\textbf{Student.} A Schottky photodiode has a strong field in its depletion region and none in the neutral semiconductor behind it. Why should a pair created in the neutral part count towards the photocurrent at all?

\textbf{Lecturer.} Because a minority carrier can diffuse to the edge of the depletion region, and there the field takes it over. The task is to find what fraction of the carriers does so. Take an $n$-type semiconductor, so that holes are the minority carriers. Let $x$ be the depth below the interface with the metal. The depletion region is $0<x<W$, and the neutral base is $x>W$, without a back surface. The premises about the light are these.
\begin{itemize}
\item A steady monochromatic beam arrives at normal incidence with $\Phi$ photons per unit area and time.
\item The front contact absorbs nothing. A fraction $R$ of the photons is reflected, and the fraction $1-R$ enters the semiconductor.
\item The absorption coefficient $\alpha$ is uniform, and each absorbed photon creates one electron--hole pair.
\end{itemize}

\textbf{Student.} Then where are the pairs created?

\textbf{Lecturer.} Let $\phi(x)$ be the photon flux at depth $x$. Absorption gives $d\phi/dx=-\alpha\phi$, and the flux just inside the surface is $(1-R)\Phi$. Hence $\phi(x)=(1-R)\Phi e^{-\alpha x}$. The photons lost per unit volume and time are the pairs gained:
\begin{equation}
g(x)=-\frac{d\phi}{dx}=(1-R)\,\Phi\,\alpha\,e^{-\alpha x}.
\label{eq:g}
\end{equation}

\textbf{Student.} For the depletion region I would integrate $g$ and call the result a current. What entitles me to do that?

\textbf{Lecturer.} The premise of full collection. No pair recombines for $0<x<W$, every photogenerated hole there reaches the metal, and every photogenerated electron there leaves into the base. The number of pairs delivered per unit area and time is then
\begin{equation}
F_{\mathrm{dr}}=\int_0^W g(x)\,dx=(1-R)\,\Phi\left(1-e^{-\alpha W}\right).
\label{eq:drift}
\end{equation}

\textbf{Student.} One pair sends a hole one way and an electron the other way. Should it not count twice?

\textbf{Lecturer.} Count the charge that crosses a single plane. In steady state the total current density is the same at every depth, so the plane $x=W$ will do. Take current towards the metal as positive. Two light-induced flows cross that plane:
\begin{itemize}
\item Electrons created in the depletion region cross it towards the base, at the rate $F_{\mathrm{dr}}$. Their charge is $-q$ and they move away from the metal, so they contribute $+qF_{\mathrm{dr}}$.
\item Holes created in the base cross it towards the metal, at a rate that I call $F_{\mathrm{di}}$. They contribute $+qF_{\mathrm{di}}$.
\end{itemize}
The holes created in the depletion region move from their starting points to the metal and do not cross $x=W$. Each collected pair therefore enters once, and the photocurrent density is
\begin{equation}
J=q\left(F_{\mathrm{dr}}+F_{\mathrm{di}}\right).
\label{eq:J}
\end{equation}

\textbf{Student.} That leaves $F_{\mathrm{di}}$. What governs the holes in the base?

\textbf{Lecturer.} Diffusion, recombination and generation. I assume low injection, no hole drift in the base, and a uniform diffusion coefficient $D$ and lifetime $\tau$. The hole flux in the $+x$ direction is $-D\,dp/dx$. In steady state, what flows into a thin slice plus what is generated there equals what flows out plus what recombines:
\begin{equation}
D\frac{d^2p}{dx^2}-\frac{p-p_0}{\tau}+g(x)=0,
\label{eq:p}
\end{equation}
where $p_0$ is the equilibrium hole density.

\textbf{Student.} This $p$ also contains the holes that carry the dark current. How do you keep them out of the photocurrent?

\textbf{Lecturer.} By subtraction. The dark density $p_{\mathrm{d}}$ obeys the same equation with $g=0$. Both equations are linear, so the light-induced part $u=p-p_{\mathrm{d}}$ obeys
\begin{equation}
D\frac{d^2u}{dx^2}-\frac{u}{\tau}+g(x)=0 .
\label{eq:u}
\end{equation}
The equilibrium density has cancelled.

\textbf{Student.} And the boundary conditions? I could fit any answer by choosing them.

\textbf{Lecturer.} They are premises, so here they are. The bias is held fixed, and $W$ and the hole density at the depletion edge are taken to be the same in the light and in the dark. Hence $u(W)=0$. Deep in the base, $u$ and its derivative stay bounded.

Now define the depth below the edge, $y=x-W$, and the diffusion length $L=\sqrt{D\tau}$. From (\ref{eq:g}), the generation rate in the base is $g_W e^{-\alpha y}$ with
\begin{equation}
g_W=(1-R)\,\Phi\,\alpha\,e^{-\alpha W}.
\label{eq:gW}
\end{equation}
Dividing (\ref{eq:u}) by $D$ gives
\begin{equation}
\frac{d^2u}{dy^2}-\frac{u}{L^2}=-\frac{g_W}{D}\,e^{-\alpha y}.
\label{eq:ode}
\end{equation}

\textbf{Student.} I would try $u=Ce^{-\alpha y}$.

\textbf{Lecturer.} That gives a particular solution when $\alpha L\neq1$. Insertion yields $C(\alpha^2-1/L^2)=-g_W/D$, so
\begin{equation}
C=\frac{g_W L^2}{D\,(1-\alpha^2L^2)}.
\label{eq:C}
\end{equation}
The homogeneous equation has the solutions $e^{-y/L}$ and $e^{+y/L}$. The growing one is excluded because $u$ is bounded. The condition $u=0$ at $y=0$ fixes the coefficient of the other one at $-C$. Thus
\begin{equation}
u(y)=\frac{g_W L^2}{D\,(1-\alpha^2L^2)}\left(e^{-\alpha y}-e^{-y/L}\right).
\label{eq:sol}
\end{equation}

\textbf{Student.} For $\alpha L>1$ the prefactor is negative. Have you produced a negative number of extra holes?

\textbf{Lecturer.} No. For $\alpha L>1$ we have $\alpha>1/L$, so $e^{-\alpha y}$ is smaller than $e^{-y/L}$ at every $y>0$. The bracket is negative as well, and the product is positive. For $\alpha L<1$ both factors are positive.

The hole flux towards the metal at $y=0$ is $+D\,du/dy$, since the flux in the $+x$ direction carries a minus sign. The derivative of the bracket in (\ref{eq:sol}) at $y=0$ is $1/L-\alpha=(1-\alpha L)/L$. Therefore
\begin{equation}
F_{\mathrm{di}}=D\left.\frac{du}{dy}\right|_{0}
=\frac{g_W L\,(1-\alpha L)}{(1-\alpha L)(1+\alpha L)}
=\frac{g_W L}{1+\alpha L}.
\label{eq:Fdi}
\end{equation}

\textbf{Student.} You cancelled $1-\alpha L$. What if it is zero?

\textbf{Lecturer.} Then the trial function solves the homogeneous equation, and a different one is needed. For $\alpha L=1$ take $u=Ky\,e^{-y/L}$, which is bounded and vanishes at $y=0$. Its second derivative is $K(y/L^2-2/L)e^{-y/L}$, so the left side of (\ref{eq:ode}) becomes $-(2/L)\,K e^{-y/L}$. The equation is satisfied with $K=(g_W/D)(L/2)$. The flux is $DK=g_WL/2$, which is the value of (\ref{eq:Fdi}) at $\alpha L=1$. The formula thus holds there too.

\textbf{Student.} The result is simpler than the solution it came from. Is there a route that shows why?

\textbf{Lecturer.} Yes, and it needs no solution for $u$. Let $w(y)=e^{-y/L}$, which satisfies $D\,w''=w/\tau$. Multiply (\ref{eq:u}) by $w$ and integrate over the base. Two integrations by parts give
\begin{equation}
D\Big[w\,u'-w'u\Big]_0^\infty
+\int_0^\infty u\left(Dw''-\frac{w}{\tau}\right)dy
+\int_0^\infty w\,g\,dy=0 .
\label{eq:parts}
\end{equation}
At infinity $w$ and $w'$ vanish while $u$ and $u'$ are bounded, so the bracket is zero there. At $y=0$ we have $u=0$ and $w=1$, so the first term equals $-Du'(0)=-F_{\mathrm{di}}$. The second term vanishes by the choice of $w$. What remains is
\begin{equation}
F_{\mathrm{di}}=\int_0^\infty g\,e^{-y/L}\,dy
=g_W\int_0^\infty e^{-(\alpha+1/L)y}\,dy
=\frac{g_W L}{1+\alpha L}.
\label{eq:green}
\end{equation}
This agrees with (\ref{eq:Fdi}) and has no special case at $\alpha L=1$.

\textbf{Student.} So $e^{-y/L}$ is the chance that a hole created at depth $y$ below the edge gets collected?

\textbf{Lecturer.} That is what the first integral in (\ref{eq:green}) says: each layer contributes its generation times $e^{-y/L}$, and this weight does not depend on the profile $g$. It also tells you how deep the collected holes come from. Starting the last integral at $y=d$ instead of zero multiplies it by $e^{-(\alpha+1/L)d}$. That factor is the share of $F_{\mathrm{di}}$ that originates more than $d$ below the edge.

\textbf{Student.} Then let me assemble the total. With (\ref{eq:gW}), the base supplies
\begin{equation}
F_{\mathrm{di}}=(1-R)\,\Phi\,e^{-\alpha W}\,\frac{\alpha L}{1+\alpha L}.
\label{eq:Fdi2}
\end{equation}

\textbf{Lecturer.} Correct. Define the external quantum efficiency $\eta$ as the number of collected pairs per incident photon, $\eta=J/(q\Phi)$. Adding (\ref{eq:drift}) and (\ref{eq:Fdi2}) gives
\begin{equation}
\eta=(1-R)\left[1-e^{-\alpha W}\left(1-\frac{\alpha L}{1+\alpha L}\right)\right].
\end{equation}
The inner bracket equals $1/(1+\alpha L)$, and we arrive at Gärtner's expression:
\begin{equation}
\boxed{\;\eta=(1-R)\left[1-\frac{e^{-\alpha W}}{1+\alpha L}\right]\;}
\label{eq:eta}
\end{equation}

\textbf{Student.} I want to see it survive some limits before I accept it.

\textbf{Lecturer.} Take three.
\begin{itemize}
\item For $L\to0$ the base delivers nothing, and (\ref{eq:eta}) reduces to $(1-R)(1-e^{-\alpha W})$, the drift part.
\item For $L\to\infty$ no hole recombines on its way, and $\eta\to1-R$: every photon that enters yields a collected pair.
\item For $\alpha\to\infty$ at fixed $W>0$, all light is absorbed inside the depletion region, and again $\eta\to1-R$.
\end{itemize}

\textbf{Student.} And weak absorption? I would guess that the diode then acts like a slab of thickness $W+L$.

\textbf{Lecturer.} The expansion confirms it. For small $\alpha W$ and $\alpha L$, use $e^{-\alpha W}=1-\alpha W+\alpha^2W^2/2-\dots$ and $1/(1+\alpha L)=1-\alpha L+\alpha^2L^2-\dots$. Multiplying the two series gives
\begin{equation}
\eta=(1-R)\left[\alpha(W+L)-\alpha^2\left(\frac{W^2}{2}+WL+L^2\right)+\dots\right].
\label{eq:weak}
\end{equation}
To first order, $\eta=(1-R)\,\alpha\,(W+L)$.

\textbf{Student.} The second-order term is negative. Does the linear form overestimate $\eta$ even when $\alpha L$ is not small?

\textbf{Lecturer.} It does, for every $\alpha>0$. The inequality $1+\alpha L\le e^{\alpha L}$ gives
\begin{equation}
\frac{e^{-\alpha W}}{1+\alpha L}\;\ge\;e^{-\alpha(W+L)}\;\ge\;1-\alpha(W+L),
\end{equation}
and insertion into (\ref{eq:eta}) yields $\eta\le(1-R)\,\alpha\,(W+L)$. For $W+L>0$ the last inequality in the chain is strict, and so is the bound when $R<1$.

\textbf{Student.} In the linear form $W$ and $L$ are interchangeable. Is an extra micrometre of depletion width worth the same as an extra micrometre of diffusion length?

\textbf{Lecturer.} To first order in $\alpha$, yes. The full expression separates them:
\begin{equation}
\frac{\partial\eta}{\partial W}=(1-R)\frac{\alpha e^{-\alpha W}}{1+\alpha L},
\qquad
\frac{\partial\eta}{\partial L}=(1-R)\frac{\alpha e^{-\alpha W}}{(1+\alpha L)^2}.
\end{equation}
Their ratio is $1+\alpha L$, so a small increase of $W$ gains more than an equal increase of $L$.

\textbf{Student.} A power meter reads watts, not photons. How do I get amperes per watt?

\textbf{Lecturer.} Each photon carries the energy $hc/\lambda$, where $\lambda$ is the vacuum wavelength. The incident power per unit area is $P=\Phi hc/\lambda$, and the photocurrent density is $J=q\eta\Phi$. The photon flux cancels in their ratio, the responsivity:
\begin{equation}
S=\frac{J}{P}=\eta\,\frac{q\lambda}{hc}.
\label{eq:S}
\end{equation}

\textbf{Student.} Let us put numbers in. Take a 4H-SiC Schottky diode at 350~nm, near the indirect edge. Can such a photon create a pair, and could it create two?

\textbf{Lecturer.} The photon energy is $hc/\lambda=3.54$~eV. The compiled band gap of 4H-SiC is 3.26~eV (Daiki Deguchi 2016, temperature not stated). The photon energy exceeds the gap by 0.282~eV, which is enough for one pair. It is less than twice the gap, so the photon energy does not suffice for two.

The remaining inputs are assumed parameters of a model diode: $\alpha=100~\mathrm{cm^{-1}}$, $W=3~\mu\mathrm{m}$, $L=10~\mu\mathrm{m}$ and $R=0.2$. The results below are therefore those of the model.

\textbf{Student.} The two products are $\alpha W=0.0300$ and $\alpha L=0.100$. Then (\ref{eq:eta}) gives
\begin{equation}
\eta=(1-0.2)\left[1-\frac{e^{-0.0300}}{1+0.100}\right]=0.0942.
\end{equation}

\textbf{Lecturer.} Now separate the two contributions.

\textbf{Student.} From (\ref{eq:drift}), the depletion region supplies $F_{\mathrm{dr}}/\Phi=0.0236$. From (\ref{eq:Fdi2}), the base supplies $F_{\mathrm{di}}/\Phi=0.0706$. The field-free part that I wanted to leave out delivers the larger share, a fraction 0.749 of the total.

The contributions of the base and the depletion region are compared here, together with their sum $\eta$, as $\alpha$ varies at fixed $W=3~\mu\mathrm{m}$, $L=10~\mu\mathrm{m}$ and $R=0.2$. The base supplies more up to about $\alpha=1600~\mathrm{cm^{-1}}$, and beyond that its contribution is the smaller one.

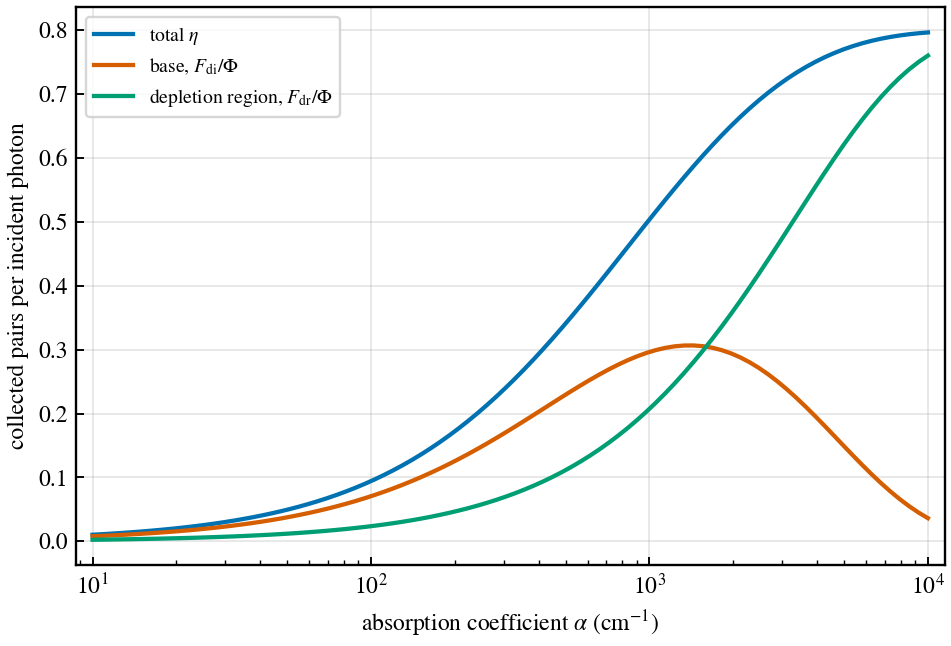

\textbf{Lecturer.} And its holes come from a limited depth. With $d=5\,L$, the share of $F_{\mathrm{di}}$ from more than $d$ below the edge is $e^{-5(1+\alpha L)}=0.00409$.

\textbf{Student.} The linear form gives $(1-R)\,\alpha\,(W+L)=0.104$, which is 1.10 times the full value. It lies above it, as the inequality requires.

\textbf{Lecturer.} Finish with the responsivity from (\ref{eq:S}).

\textbf{Student.} The factor $q\lambda/(hc)$ is 0.282~A/W, so
\begin{equation}
S=0.0942\times 0.282~\mathrm{A/W}=0.0266~\mathrm{A/W}.
\end{equation}